Notes: recovering a phosphorus projector from its gauge response in a doped oxide

The system is a model phosphorus site in a phosphorus-doped silicon oxide film. I want the strength D and width s of its nonlocal pseudopotential, and my data are first-order magnetic energies.

Conventions. Hartree atomic units with ħ = m = e = 1, electron charge −1, vector potential A = ½ B × r, spin omitted. The field enters as B/c, so the Bohr magneton is μB = 1/(2c). Lengths are in bohr, wave numbers in inverse bohr.

**The data**

The site sits at R = R x̂ from the gauge origin and B points along ẑ. The probe is a fixed function that does not depend on B:

ψ(r) = exp(i k y) g(r − R), g(r) = (πw²)^(−3/4) exp(−r²/2w²), w = 1.2.

I take the slope ∂⟨H⟩/∂B at B = 0 twice, once without and once with the gauge phases on the phosphorus projector. All else stays the same. The recorded quantity is M = (slope without − slope with)/μB. These values were made for the exercise and rounded to two decimals:

reading 1: R = 10, k = 0.5, M₁ = 5.66
reading 2: R = 10, k = 1.5, M₂ = 5.98
reading 3: R = 6, k = 1.0, M₃ = 4.61

Each M has an independent standard error σ = 0.03, rounding included. I fit with readings 1 and 2 and keep reading 3 as a test.

The model is one s-type projector, V = D|β⟩⟨β|, with β(r) = (πs²)^(−3/4) exp(−|r − R|²/2s²). Its Gaussian shape is assumed.

**Step 1: why the phases are there**

The all-electron Hamiltonian is H = ½(p + A/c)² + V_ae(r). For a site at R I define

D_R = exp[(i/2c) r·(R × B)].

The gradient of its exponent's phase is (R × B)/2c, hence

D_R† (p + A/c) D_R = p + (1/2c) B × (r − R).

The origin has moved to the nucleus. I therefore attach D_R to the partial waves φₙ, φ̃ₙ and to the projectors pₙ:

T = 1 + Σ_R Σₙ D_R (|φₙ⟩ − |φ̃ₙ⟩)⟨pₙ| D_R†.

Premises: the augmentation spheres do not overlap, φₙ = φ̃ₙ outside them, and the φ̃ₙ with their dual pₙ are complete inside. For a local or differential operator O this gives

T†OT = O + Σ_R Σₙₘ D_R |pₙ⟩ [⟨φₙ|D_R†OD_R|φₘ⟩ − ⟨φ̃ₙ|D_R†OD_R|φ̃ₘ⟩] ⟨pₘ| D_R†.

**Step 2: the Hamiltonian to first order**

Put O = H. Inside the sphere at R,

D_R†HD_R = ½p² + V_ae + (1/2c) B·L_R + O(B²), L_R = (r − R) × p.

The field-free part of the bracket, together with the replacement of V_ae by a local pseudopotential V_loc, defines V_nl(R). That replacement is allowed because V_ae − V_loc is local, commutes with D_R and is represented by the complete φ̃ₙ. The L_R part of the bracket vanishes if φₙ and φ̃ₙ share their angular functions and have equal radial overlaps for every pair in a channel. This is norm conservation, and it also gives T†T = 1. Then

H̄ = ½(p + A/c)² + V_loc + Σ_R D_R V_nl(R) D_R† + O(B²).

Expanding the phases gives (i/2c)[r·(R × B), V_nl(R)]. With a·(R × B) = −B·(R × a), this becomes

H⁽¹⁾ = (1/2c) [L + Σ_R R × v_nl(R)]·B, v_nl(R) = −i[r, V_nl(R)], L = r × p.

**Step 3: the current from the same transformation**

Now put O = J(r₀) = −½{p, |r₀⟩⟨r₀|} − (1/c)A(r₀)|r₀⟩⟨r₀|. The result is

J̄(r₀) = J(r₀) + Σ_R D_R [ΔJᵖ_R(r₀) + ΔJᵈ_R(r₀)] D_R†.

The first term is the bare current. ΔJᵖ_R is the paramagnetic augmentation, built from the all-electron minus pseudo matrix elements of −½{p, |r₀⟩⟨r₀|}. The diamagnetic augmentation is

ΔJᵈ_R(r₀) = −(1/2c) B × (r₀ − R) Σₙₘ |pₙ⟩[φₙ*(r₀)φₘ(r₀) − φ̃ₙ*(r₀)φ̃ₘ(r₀)]⟨pₘ|.

It contains r₀ − R and not r₀, by the same shift as in step 1.

**Step 4: what M measures**

The L term is common to both slopes and cancels. What remains is M = −R⟨v_nl,y⟩. Differentiating E(k) = ⟨ψ|V|ψ⟩ with respect to k brings down −i[y, V], so ⟨v_nl,y⟩ = dE/dk. The Gaussian overlap gives

E(k) = D S² exp(−qk²), q = w²s²/(w² + s²), S² = [2ws/(w² + s²)]³.

Therefore

M = 2RkqDS² exp(−qk²).

Since M is positive in the data, D is positive: the projector is repulsive.

**Step 5: inversion**

Readings 1 and 2 share R, so D and S cancel in the ratio of M/k. With Δ = k₂² − k₁²,

q = (1/Δ) ln[M₁k₂/(M₂k₁)] = 0.5218.

This lies between 0 and w², as a real width requires. Solving for s, and writing S² = 8q^(3/2)(w² − q)^(3/2)/w⁶, I get

s = w √[q/(w² − q)]
D = M₁ w⁶ exp(qk₁²) / [16 R k₁ q^(5/2) (w² − q)^(3/2)].

The two readings thus fix one pair (s, D).

**Step 6: how the errors carry through**

Let δᵢ be the relative error of Mᵢ, with standard deviation εᵢ = σ/Mᵢ. To first order,

δq = (δ₁ − δ₂)/Δ
δ ln s = h δq, h = w²/[2q(w² − q)]
δ ln D = δ₁ + G δq, G = k₁² − 5/(2q) + 3/[2(w² − q)].

Reading 1 enters D twice, directly and through q, so I collect its terms before squaring:

σ_s/s = (h/Δ) √(ε₁² + ε₂²)
σ_D/D = √[(1 + G/Δ)² ε₁² + (G/Δ)² ε₂²]
cov(ln s, ln D) = (h/Δ) [(1 + G/Δ) ε₁² + (G/Δ) ε₂²].

Here G/Δ = −1.45. Reading 2 contributes more to the error of D than reading 1: its share of σ_D/D is 0.73 %, against 0.24 % for reading 1, added in quadrature.

Result for the model site:

s = 0.905 ± 0.005 bohr, or 0.479 Å
D = 1.391 ± 0.011 hartree, or 37.8 eV
correlation of ln s and ln D: −0.88

The correlation is negative, so an error that widens the projector tends to come with a weaker D. Both numbers have to be passed on with their covariance.

**Step 7: the reading I kept back**

Reading 3 changes both R and k. The fit predicts

M₃ = M₁ (R₃k₃/R₁k₁) exp[−q(k₃² − k₁²)] = 4.592.

With f = (k₃² − k₁²)/Δ, its relative error is (1 − f)δ₁ + fδ₂, which gives a standard error of 0.017. Adding σ of the reading itself in quadrature gives 0.035. The recorded value differs from the prediction by 0.018, less than one combined standard error. Reading 3 is consistent with the factor R in R × v_nl and with the Gaussian dependence on k.

Reading 3 is compared here with the curve fixed by readings 1 and 2, each M being divided by its own R and plotted against k for the fixed probe width w = 1.2 bohr. The curve passes through readings 1 and 2 by construction. Reading 3, taken at R = 6 bohr instead of 10 bohr, falls on the same curve, close to its maximum.

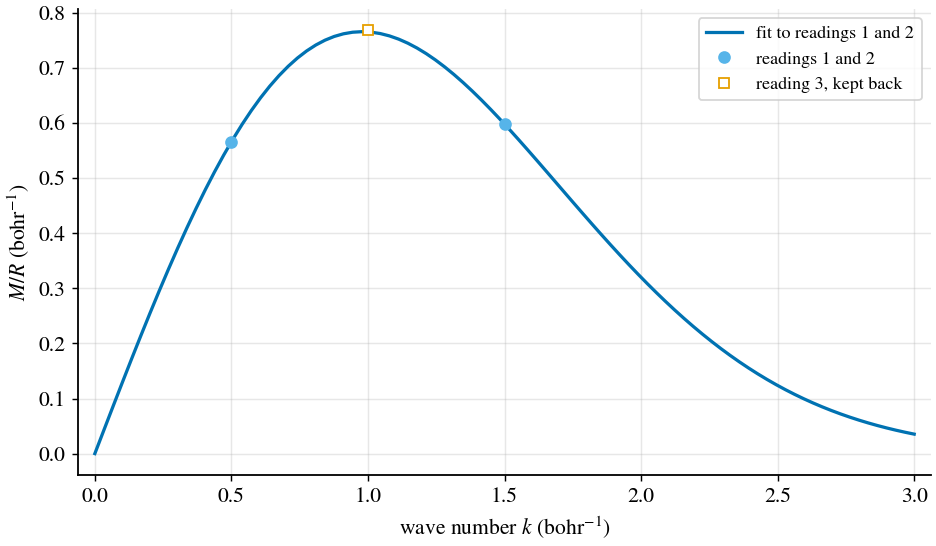

